# Prediction: a chain with ten times weaker hopping

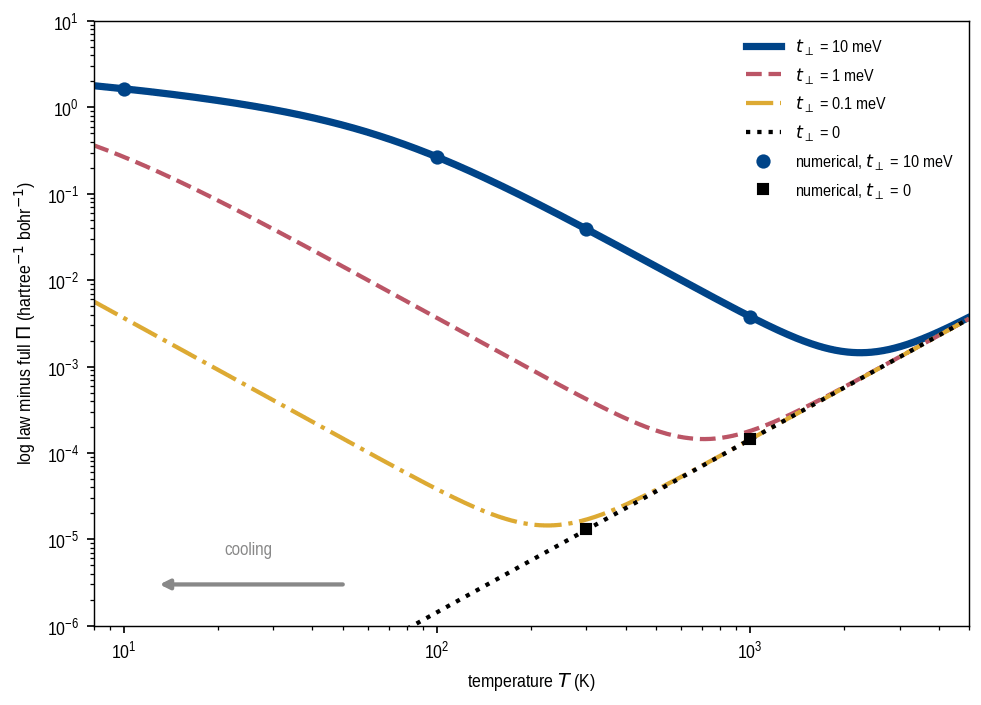

Cool a model chain of independent electrons whose hopping to its neighbours is $t_\perp=0.01$ meV, a tenth of the yellow curve's value. $\Pi$ is its density response to a static potential of wavevector $2k_F$ (twice the Fermi wavevector), in phase on all chains. The plotted error is how far the logarithmic law for an isolated chain overshoots $\Pi$.

From 5000 K, the chain should first descend the dotted line, where the error falls as $T^2$. Hopping shifts the effective Fermi level up and down equally, so its first-order effect cancels. What remains grows as $(t_\perp/T)^2$ on cooling, and the error turns upward where the two parts are equal:

$$T_{\min}\propto\sqrt{t_\perp},\qquad \text{error}_{\min}\propto t_\perp .$$

Test this on the step from the salmon valley to the yellow one, then repeat that step. **The predicted valley lies near 70 K, at about $1.4\times10^{-6}$**, just above the lower frame.

Cooled further, the chain should climb parallel to the yellow curve, two decades below it, and leave the left edge still on a straight line. The bending seen in the blue curve needs $k_BT$ to approach $t_\perp$, which here means about 0.1 K.